# Ultrashort-lifetime factorisation of indirect RIXS, with the Ni K edge of NiO

**What I want.** In indirect resonant inelastic X-ray scattering (RIXS) the photon acts on the valence electrons through the potential of a short-lived core hole. I want to show that for spinless fermions the cross section splits into a resonance factor and the dynamic structure factor $S(\mathbf q,\omega)$. I also want to know in which order this holds for weak and for strong core-hole potential.

**Conventions.**

- I set $\hbar=1$ in formulas, so frequencies are energies. The photon comes in with $(\omega_1,\mathbf k_1)$ and leaves with $(\omega_2,\mathbf k_2)$. The loss is $\omega=\omega_1-\omega_2$ and the momentum transfer is $\mathbf q=\mathbf k_1-\mathbf k_2$.
- $H_0$ is the valence Hamiltonian without core hole. The system starts in its non-degenerate ground state $|i\rangle$, with the energy zero chosen so that $H_0|i\rangle=0$. A final state obeys $H_0|f\rangle=E_f|f\rangle$, and energy conservation gives $E_f=\omega$.
- A core hole at site $\mathbf R_j$ adds $V_j=Un_j$, where $n_j$ is the electron density of the valence orbital there. Attraction means $U<0$.
- $\omega_{\rm res}$ is the absorption energy at $U=0$ with the valence system left in $|i\rangle$. The intermediate amplitude decays as $e^{-\Gamma t}$, so $\Gamma$ is the half width at half maximum. I write $\Delta=\omega_1-\omega_{\rm res}+i\Gamma$.
- The structure factor at zero temperature is $S(\mathbf q,\omega)=\sum_f|\langle f|\rho_{\mathbf q}|i\rangle|^2\,\delta(\omega-E_f)$ with $\rho_{\mathbf q}=\sum_j e^{i\mathbf q\cdot\mathbf R_j}n_j$. I treat inelastic scattering, $f\neq i$.

## Problem 1. The amplitude for a local core hole

*At a K edge a 1s electron is lifted into a p orbital of the same atom and later falls back. Suppose that the core hole does not hop, that the lifted electron is a spectator without coupling to the valence electrons, and that the dipole factors are equal at all sites. Write the scattering amplitude as a resolvent.*

**Solution.** I start from the resonant term of the Kramers–Heisenberg formula. Absorption at site $j$ contributes the phase $e^{i\mathbf k_1\cdot\mathbf R_j}$. Since the hole stays where it is, emission comes from the same site with $e^{-i\mathbf k_2\cdot\mathbf R_j}$, and the product is $e^{i\mathbf q\cdot\mathbf R_j}$.

While the hole exists, the valence electrons obey $H_0+Un_j$. An eigenstate $|m\rangle$ of this operator with eigenvalue $\varepsilon_m$ enters with the denominator
$$\omega_1-(\omega_{\rm res}+\varepsilon_m-i\Gamma)=\Delta-\varepsilon_m .$$
The sum over the complete set $|m\rangle$ is the resolvent of $H_0+Un_j$:
$$A_f=\sum_j e^{i\mathbf q\cdot\mathbf R_j}\langle f|G_j|i\rangle,\qquad G_j=(\Delta-H_0-Un_j)^{-1}.$$
I collect the dipole and photon-energy factors in $K$ and take $K$ as constant over the range of $\omega_1$ and $\omega_2$ considered. Then
$$\frac{d^2\sigma}{d\Omega\,d\omega}=K\sum_f|A_f|^2\,\delta(\omega-E_f).$$

## Problem 2. Peeling off the outer legs

*Separate the propagation before the first and after the last action of the core-hole potential from what happens in between.*

**Solution.** Let $g=(\Delta-H_0)^{-1}$ be the resolvent without core-hole potential. From $G_j^{-1}=g^{-1}-V_j$ I get $G_j=(1-gV_j)^{-1}g$, and therefore
$$G_j=g+g\,T_j\,g,\qquad T_j=V_j(1-gV_j)^{-1}.$$
The inverse exists for every real $U$. The reason is that $1-gV_j=g(\Delta-H_0-V_j)$, and a Hermitian operator has no eigenvalue at the complex number $\Delta$ when $\Gamma>0$. No convergence of a series in $U$ is needed.

The outer resolvents act on eigenstates of $H_0$:
$$g|i\rangle=\frac{1}{\Delta}|i\rangle,\qquad \langle f|g=\frac{1}{\Delta-\omega}\langle f| .$$
The term $\langle f|g|i\rangle$ vanishes because $f\neq i$. What remains is
$$\langle f|G_j|i\rangle=\frac{\langle f|T_j|i\rangle}{\Delta(\Delta-\omega)} .$$
The loss $\omega$ enters through the outgoing leg, where $\Delta-\omega=\omega_2-\omega_{\rm res}+i\Gamma$. So this factor is a resonance in the energy of the emitted photon.

## Problem 3. Repeated scattering of spinless fermions

*Use the fact that a spinless orbital is either empty or filled to simplify $T_j$.*

**Solution.** The eigenvalues of $n_j$ are 0 and 1, hence $n_j^2=n_j$. I can put a projector on both sides of each $g$ that stands between two actions of the potential:
$$T_j=U\,n_j\,(1-U\,n_jgn_j)^{-1}\,n_j .$$
This is still equivalent to the form in Problem 2. The valence dynamics during the scattering sits in one object, $n_jgn_j$, the propagation from a filled orbital back to a filled orbital.

## Problem 4. The factorised cross section

*Now freeze the valence electrons between successive actions of the potential, that is, replace $n_jgn_j$ by $n_j/\Delta$. Keep $H_0$ on the outer legs. Find the cross section and its limits for weak and strong $U$.*

**Solution.** With the replacement, the inverse acts on the filled subspace as a number:
$$T_j\to\frac{U}{1-U/\Delta}\,n_j=\frac{U\Delta}{\Delta-U}\,n_j .$$
I insert this in the result of Problem 2. The factor $\Delta$ cancels, and the sum over sites builds $\rho_{\mathbf q}$:
$$A_f=\frac{U}{(\Delta-U)(\Delta-\omega)}\,\langle f|\rho_{\mathbf q}|i\rangle .$$
The prefactor depends on the final state through $\omega$ alone, and the delta function fixes $\omega$. It therefore comes out of the sum over $f$:
$$\boxed{\;\frac{d^2\sigma}{d\Omega\,d\omega}=K\left|\frac{U}{(\Delta-U)(\Delta-\omega)}\right|^2S(\mathbf q,\omega)\;}$$
If $\Delta$ is defined with $-i\Gamma$ instead, the prefactor turns into its complex conjugate, because $U$ and $\omega$ are real. The boxed expression keeps its value.

*Weak potential.* To first order in $U$ the operator of Problem 2 is $T_j=Un_j$, with no condition on $H_0$. The amplitude is then
$$A_f=\frac{U}{\Delta(\Delta-\omega)}\langle f|\rho_{\mathbf q}|i\rangle+O(U^2),$$
and the boxed prefactor has the same first-order term. In this limit the dependence on $\omega$ is complete at leading order.

*Strong potential.* For $|U|\to\infty$ at fixed $\Delta$ the frozen prefactor tends to $-1/(\Delta-\omega)$. The strength of the potential drops out. Here the freezing itself has to be justified, which is the next problem.

## Problem 5. The price of freezing

*Scale the valence Hamiltonian as $\lambda H_0$ and expand the amplitude to first order in $\lambda$ at arbitrary $U$. Which part does the factorised form contain, and which part does it miss?*

**Solution.** Scaling leaves the eigenstates unchanged and turns the loss into $\lambda\omega$. At $\lambda=0$ the resolvent is
$$\frac{1}{\Delta-Un_j}=\frac1\Delta+a\,n_j,\qquad a=\frac{U}{\Delta(\Delta-U)}=\frac{1}{\Delta-U}-\frac1\Delta .$$
The first-order term is $\lambda(1/\Delta+an_j)H_0(1/\Delta+an_j)$. Of its four parts, the one with $H_0$ alone vanishes between different eigenstates, and the one with $n_jH_0$ vanishes because $H_0|i\rangle=0$. The other two give
$$A_f=a\Big(1+\frac{\lambda\omega}{\Delta}\Big)\langle f|\rho_{\mathbf q}|i\rangle+\lambda a^2\sum_je^{i\mathbf q\cdot\mathbf R_j}\langle f|n_jH_0n_j|i\rangle+O(\lambda^2).$$
The boxed result contains the first term, since $a/(1-\lambda\omega/\Delta)$ has this expansion. It misses the second.

To see what the second term measures, I use the identity for a projector
$$n_jH_0n_j=\tfrac12\big(n_jH_0+H_0n_j-[n_j,[n_j,H_0]]\big).$$
Let $H_0$ consist of hopping terms, functions of the densities and a constant. Then the double commutator picks out $B_j$, the sum of all hopping terms that begin or end at site $j$. The matrix element becomes
$$\langle f|n_jH_0n_j|i\rangle=\tfrac12\,\omega\,\langle f|n_j|i\rangle-\tfrac12\langle f|B_j|i\rangle .$$
So the first correction brings in a bond operator next to the density.

How large can the coefficient $a$ get? For real $x$,
$$\left|\frac{1}{x+i\Gamma}+\frac{i}{2\Gamma}\right|=\frac{1}{2\Gamma},$$
so all numbers $1/(x+i\Gamma)$ lie on one circle of diameter $1/\Gamma$ in the complex plane. The coefficient $a$ is the difference of two such numbers, a chord of that circle, and hence
$$|a|\le\frac1\Gamma\qquad\text{for every }U\text{ and every }\omega_1 .$$
Relative to the leading term, the missed term carries the factor $a$ times a valence energy. It is small when $\Gamma$ is large against the valence energies that $n_jH_0n_j$ brings in. This is the ultrashort-lifetime condition, and it covers strong potentials too.

The two limits thus hold in different senses:

- For weak $U$ the missed term is of order $U^2$, and the factorisation holds at order $U$ for any $H_0$.
- For strong $U$ the factorisation holds at leading order in $H_0$. There $a\to-1/\Delta$, and the missed term is of the same order in $\lambda$ as the shift $\omega/\Delta$ that the formula keeps. At that leading order $-1/(\Delta-\omega)$ and $-1/\Delta$ are equivalent.

## Problem 6. A solvable case: one fermion on a ring

*One spinless fermion hops with amplitude $-t$, $t>0$, between neighbours on a ring of $N$ sites with spacing $d$. Solve the scattering without freezing and compare.*

**Solution.** With the ground state at zero energy the band is $\varepsilon_k=2t(1-\cos kd)$. The initial state has $k=0$. A transfer $q\neq0$ along the ring leads to the state with $k=q$, and
$$\langle q|\rho_q|0\rangle=1,\qquad \omega_q=2t(1-\cos qd),\qquad S(q,\omega)=\delta(\omega-\omega_q).$$
In the one-particle space $n_j$ projects on a single state. So $n_jgn_j=g_0n_j$ with a number $g_0$, and Problem 3 gives
$$T_j=\frac{U}{1-Ug_0}\,n_j,\qquad g_0=\frac1N\sum_k\frac{1}{\Delta-\varepsilon_k}.$$
For $N\to\infty$ the sum becomes an integral over the unit circle in $e^{ikd}$. One of the two poles lies inside, and its residue gives
$$g_0=\frac{1}{\sqrt{\Delta}\,\sqrt{\Delta-4t}}$$
with principal square roots. This branch is right because for $\Gamma>0$ it is analytic in $\Delta$ and tends to $1/\Delta$ at large $|\Delta|$, as the integral does.

The amplitude without freezing is therefore
$$A_q=\frac{U}{(1-Ug_0)\,\Delta\,(\Delta-\omega_q)} .$$
It is again a prefactor times the density matrix element, now for any $U$, $t$ and $\Gamma$. The frozen form replaces $g_0$ by $1/\Delta$. The ratio of the frozen to the full amplitude is
$$r=\frac{(1-Ug_0)\,\Delta}{\Delta-U}=1-\frac{2tU}{\Delta(\Delta-U)}+O(t^2)=1-2ta+O(t^2).$$
This agrees with Problem 5, because on the ring $n_jH_0n_j=2t\,n_j$. By the circle argument the first-order deviation of the amplitude is at most $2t/\Gamma$.

## Problem 7. The Ni K edge of NiO

*Apply the result to a mobile electron in a row of nickel sites in NiO. Find the geometry for a transfer at the zone boundary of the row, and the resonance factor at three incident energies.*

**Solution.** First the model. The nickel sites of rock-salt NiO form a face-centred cubic lattice, whose nearest neighbours along $[1\bar10]$ are $d=a_{\rm c}/\sqrt2$ apart. In antiferromagnetic order of type II the moments are parallel within each (111) sheet, and a $[1\bar10]$ row lies in such a sheet. I let one added electron of fixed spin move along one long row, with all other valence electrons as a rigid background. Fixed spin makes it a spinless fermion, and the row is the ring of Problem 6.

The compiled cubic lattice constant is $a_{\rm c}=$ 4.171 Å (Peitao Liu 2019). The remaining parameters are assumed values of the model:

- resonance energy $\omega_{\rm res}=$ 8350 eV
- hopping $t=$ 0.1 eV
- core-hole potential $U=$ −6 eV
- half width $\Gamma=$ 0.8 eV

*Lifetime.* The probability of the intermediate state decays as $e^{-2\Gamma t'/\hbar}$ with time $t'$, so its lifetime is $\hbar/2\Gamma=$ 0.411 fs. The bound on the first-order deviation is $2t/\Gamma=$ 0.250.

*Geometry.* The spacing is $d=$ 2.95 Å, and the zone boundary lies at $q=\pi/d=$ 1.07 Å$^{-1}$. The loss there is $\omega_q=4t=$ 0.400 eV. I point $\mathbf q$ along the row. The scattering angle $\theta$ between $\mathbf k_1$ and $\mathbf k_2$ follows from
$$q^2=(k_1-k_2)^2+4k_1k_2\sin^2\frac\theta2,\qquad k_{1,2}=\frac{\omega_{1,2}}{\hbar c}.$$
With the emitted photon at resonance, $\omega_2=\omega_{\rm res}$, this gives $\theta=$ 14.5 degrees.

*Resonance factor.* Let $P=|U/((\Delta-U)(\Delta-\omega_q))|^2$. I evaluate it where the incident photon meets the shifted level, $\omega_1=\omega_{\rm res}+U$, where the emitted photon meets the unshifted one, $\omega_1=\omega_{\rm res}+\omega_q$, and midway. The last column divides $P$ by the value without freezing from Problem 6, so it equals $|r|^2$.

| Incident energy | $\omega_1-\omega_{\rm res}$ (eV) | $P$ (eV$^{-2}$) | frozen / full |
|---|---|---|---|
| incoming resonance | −6 | 1.35 | 0.996 |
| midway | −2.80 | 0.304 | 0.785 |
| outgoing resonance | 0.400 | 1.35 | 1.05 |

The two resonances are equally strong in the frozen form. At each of them one denominator is $i\Gamma$, and the other has the modulus $\sqrt{(U-\omega_q)^2+\Gamma^2}$. Midway $P$ is less than a quarter of its value at the resonances. At all three energies the frozen intensity differs from the full one of the model by less than a quarter.

$|U|$, the strength of the core-hole attraction, is varied in the plot at fixed $t=$ 0.1 eV and $\omega_1=\omega_{\rm res}+4t$, and the curves give the relative deviation $|r-1|$ of the frozen from the full amplitude for three half widths $\Gamma$. For a weak potential the deviation grows in proportion to $|U|$. For a strong one it levels off at a plateau, which is lower the larger $\Gamma$ is.

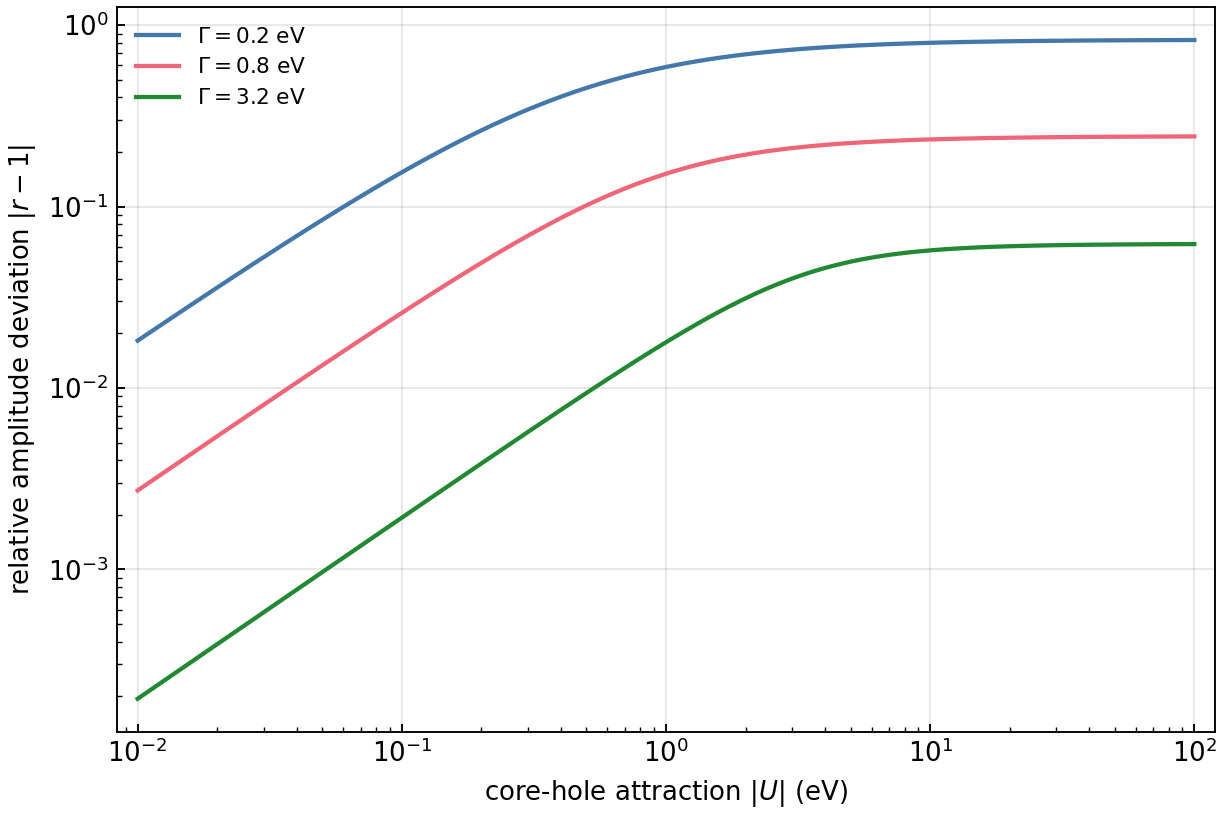

The cross section of the row at the zone boundary is then $KP\,\delta(\omega-\omega_q)$, with $P$ from the table.

## Problem 8. Reading the structure factor from two momenta

*Keep the incident energy at the outgoing resonance for the zone boundary, $\omega_1=\omega_{\rm res}+4t$. Compare the integrated loss intensity at $q=\pi/2d$ with that at $q=\pi/d$.*

**Solution.** The structure factor of the model has weight one at both momenta, so the intensities differ through the resonance factor. At $q=\pi/2d$ the loss is $2t$, and the outgoing denominator is $\Delta-2t=2t+i\Gamma$. At $q=\pi/d$ it is $i\Gamma$. The incoming factor is common to both and cancels:
$$\frac{I(\pi/2d)}{I(\pi/d)}=\frac{\Gamma^2}{\Gamma^2+4t^2}=\text{ }$$
0.941 for the assumed parameters.

The same ratio follows without freezing, because $g_0$ in Problem 6 depends on $\Delta$ and not on $q$. To recover $S(\mathbf q,\omega)$ from intensities taken at one incident energy, I therefore multiply them by $|\Delta-\omega|^2=(\omega_2-\omega_{\rm res})^2+\Gamma^2$. Within the factorised form this removes the whole loss dependence of the prefactor, and what is left is proportional to the structure factor.